\section*{Saturation of synergy with surface binding energy}

\subsection*{Statement}

A cycle of atomic layer etching consists of a modification step and an ion step. Let $R$ be the number of substrate atoms removed per area in the full cycle, $\alpha$ the number removed by the modification step alone, and $\beta$ the number removed by the ion step alone, applied to the unmodified surface. The synergy is the fraction
\begin{equation}
S=\frac{R-\alpha-\beta}{R}.
\label{eq:def}
\end{equation}

The premises are as follows.
\begin{itemize}
\item All ions have the energy $E$, and each ion step delivers $F$ ions per area.
\item The unmodified solid has the surface binding energy $U_O$ and the sputter yield
\begin{equation}
Y=\begin{cases}A\left(\sqrt{E}-\sqrt{c\,U_O}\right), & U_O<E/c,\\[2pt] 0, & U_O\ge E/c.\end{cases}
\label{eq:yield}
\end{equation}
\item There is no spontaneous etching, so $\alpha=0$.
\item The full cycle removes $R=G+FY$, where $G$ is the synergistic removal in atoms per area.
\item The positive quantities $E$, $F$, $A$, $c$ and $G$ stay fixed while $U_O$ varies.
\end{itemize}

Then
\begin{equation}
S=\begin{cases}\dfrac{1}{1+\dfrac{FA}{G}\left(\sqrt{E}-\sqrt{c\,U_O}\right)}, & U_O<E/c,\\[14pt] 1, & U_O\ge E/c.\end{cases}
\label{eq:main}
\end{equation}
As $U_O$ approaches the edge $E/c$ from below, the missing synergy vanishes linearly:
\begin{equation}
1-S\simeq\frac{FAc}{2G\sqrt{E}}\left(\frac{E}{c}-U_O\right).
\label{eq:linear}
\end{equation}

\subsection*{Smallest model}

The model has one kind of modified site above a reservoir of unmodified solid. Let $\varphi$ be the ion fluence delivered so far, $n(\varphi)$ the areal density of modified substrate atoms still present, and $r(\varphi)$ the number of substrate atoms removed per area. An ion removes modified atoms with the cross-section $\sigma$, which does not depend on $U_O$. It also removes $Y$ unmodified atoms on average, whether or not modified sites remain. Hence
\begin{equation}
\frac{dn}{d\varphi}=-\sigma n,\qquad \frac{dr}{d\varphi}=\sigma n+Y,\qquad r(0)=0.
\label{eq:model}
\end{equation}
With $n(0)=n_0$ the solution at the end of the ion step is
\begin{equation}
r(F)=n_0\left(1-e^{-\sigma F}\right)+FY.
\label{eq:solution}
\end{equation}

This solution covers all three removals in \eqref{eq:def}. Modification without ions means $F=0$ and gives $\alpha=0$. Ions without modification mean $n_0=0$ and give $\beta=FY$. The full cycle gives $R=G+FY$ with
\begin{equation}
G=n_0\left(1-e^{-\sigma F}\right).
\label{eq:G}
\end{equation}
The model therefore satisfies every premise of the statement, and its synergy is \eqref{eq:main} with $G$ taken from \eqref{eq:G}.

\subsection*{Proof of the general statement}

With $\alpha=0$, $\beta=FY$ and $R=G+FY$, definition \eqref{eq:def} becomes
\begin{equation}
S=\frac{G}{G+FY}=\frac{1}{1+FY/G}.
\end{equation}
Inserting \eqref{eq:yield} gives both branches of \eqref{eq:main}. For the behaviour near the edge, define
\begin{equation}
U_*=\frac{E}{c},\qquad s=\sqrt{\frac{U_O}{U_*}},\qquad \kappa=\frac{FA\sqrt{E}}{G}.
\end{equation}
Below the edge, $0<s<1$ and
\begin{equation}
1-S=\frac{\kappa(1-s)}{1+\kappa(1-s)}.
\label{eq:missing}
\end{equation}
The right-hand side of \eqref{eq:linear} is $L=\kappa(1-s^2)/2$ in these variables. Dividing it by \eqref{eq:missing} gives
\begin{equation}
\frac{L}{1-S}-1=\frac{(1-s)\left[\kappa(1+s)-1\right]}{2}.
\label{eq:error}
\end{equation}
This relative error tends to zero as $s\to1$, which proves \eqref{eq:linear}.

The synergy is continuous at $U_*$, but its slope is not: $dS/dU_O$ tends to $\kappa/(2U_*)$ from below and is zero above. Saturation thus sets in at a kink.

\subsection*{Numbers for a chlorinated silicon model}

Take silicon modified by chlorine and struck by argon ions of 50 eV, with a fluence of 100 nm$^{-2}$ per ion step. The assumed model parameters are $A=$ 0.02 eV$^{-1/2}$, $c=$ 8, $n_0=$ 10 nm$^{-2}$ and $\sigma=$ 0.03 nm$^2$. An assumed binding energy $U_O=$ 4.7 eV represents the silicon; the other assumed values in the table represent model solids that differ from it in $U_O$ alone. The results belong to this model.

Equation \eqref{eq:G} gives $G=$ 9.50 nm$^{-2}$. The edge lies at $U_*=$ 6.25 eV, and $\kappa=$ 1.49.

\begin{center}
\begin{tabular}{ccccc}
$U_O$ (eV) & $FY$ (nm$^{-2}$) & $S$ & $1-S$ & $L$ \\
\hline
3 & 4.34 & 0.686 & 0.314 & 0.387 \\
4.7 & 1.88 & 0.835 & 0.165 & 0.185 \\
6 & 0.286 & 0.971 & 0.0292 & 0.0298 \\
7 & 0 & 1 & 0 & -- \\
\end{tabular}
\end{center}

The last solid lies above the edge, where $Y=0$. Since $\kappa>1$ here, \eqref{eq:error} is positive for every $U_O$ below the edge, so $L$ overestimates the missing synergy. The slope of $S$ just below the edge is 0.119 eV$^{-1}$.

Synergy $S$ is plotted against the binding energy $U_O$ together with the linear law $1-L$, for ions of 50 eV, a fluence of 100 nm$^{-2}$ and the other model parameters as above; beyond the edge both curves are set to 1. The full result rises to a kink at $U_*=$ 6.25 eV and stays flat from there on. Below the edge the linear law runs under it, and the gap closes as $U_O$ approaches $U_*$.

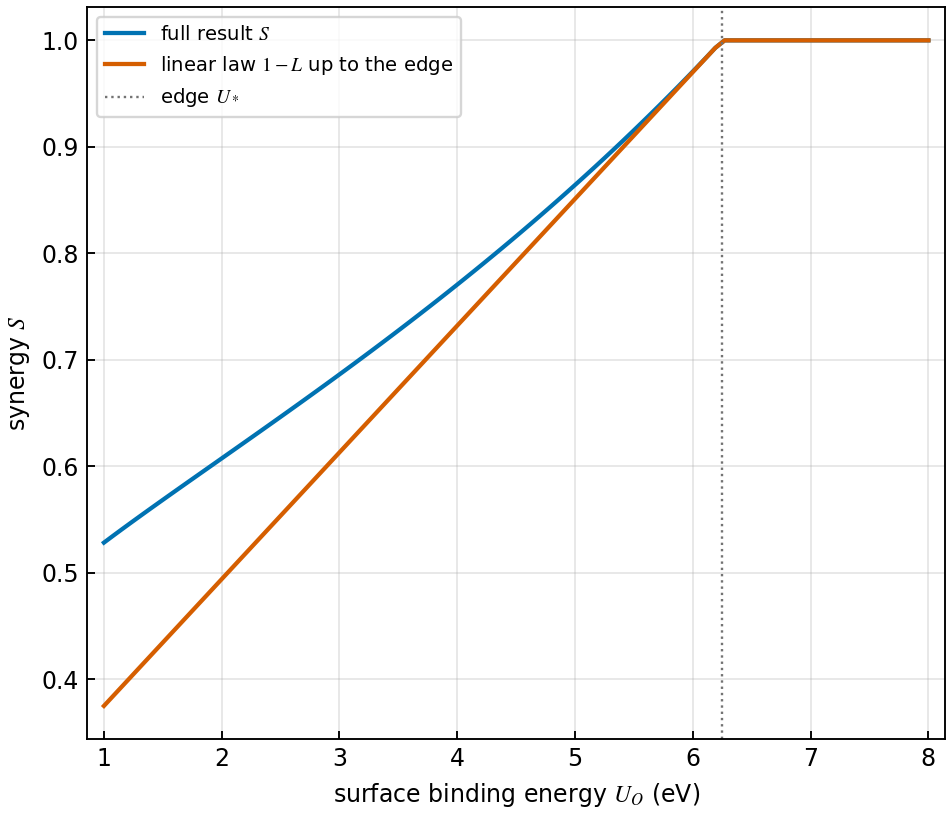

Solving \eqref{eq:missing} for the binding energy gives
\begin{equation}
U_O=U_*\left[1-\frac{1-S}{\kappa S}\right]^2,\qquad \frac{1}{1+\kappa}<S<1.
\label{eq:inverse}
\end{equation}
In the model, $S=$ 0.95 requires $U_O=$ 5.82 eV.

\subsection*{Comparison: what the model adds}

The general statement treats $F$ and $G$ as separate fixed quantities. The model links them through \eqref{eq:G}, so the effect of dose follows as well. Below the edge,
\begin{equation}
\frac{1}{S}-1=\frac{Y}{n_0\sigma}\,\frac{u}{1-e^{-u}},\qquad u=\sigma F.
\label{eq:dose}
\end{equation}
The derivative of the last factor is
\begin{equation}
\frac{d}{du}\,\frac{u}{1-e^{-u}}=\frac{1-(1+u)e^{-u}}{(1-e^{-u})^2}>0,
\end{equation}
because $e^u>1+u$ for $u>0$. A larger dose therefore lowers the synergy below the edge. For the silicon model, doubling the fluence changes $S$ from 0.835 to 0.726.

The factor $u/(1-e^{-u})$ tends to 1 as $u\to0$. The synergy at any nonzero dose is thus bounded by
\begin{equation}
S<\frac{1}{1+Y/(n_0\sigma)},\qquad U_O<U_*.
\label{eq:bound}
\end{equation}
For the silicon model this bound is 0.941. Reducing the dose cannot raise $S$ to 1 while $Y>0$. Raising $U_O$ to $E/c$ does so at every nonzero dose, because the edge contains neither $F$ nor $G$.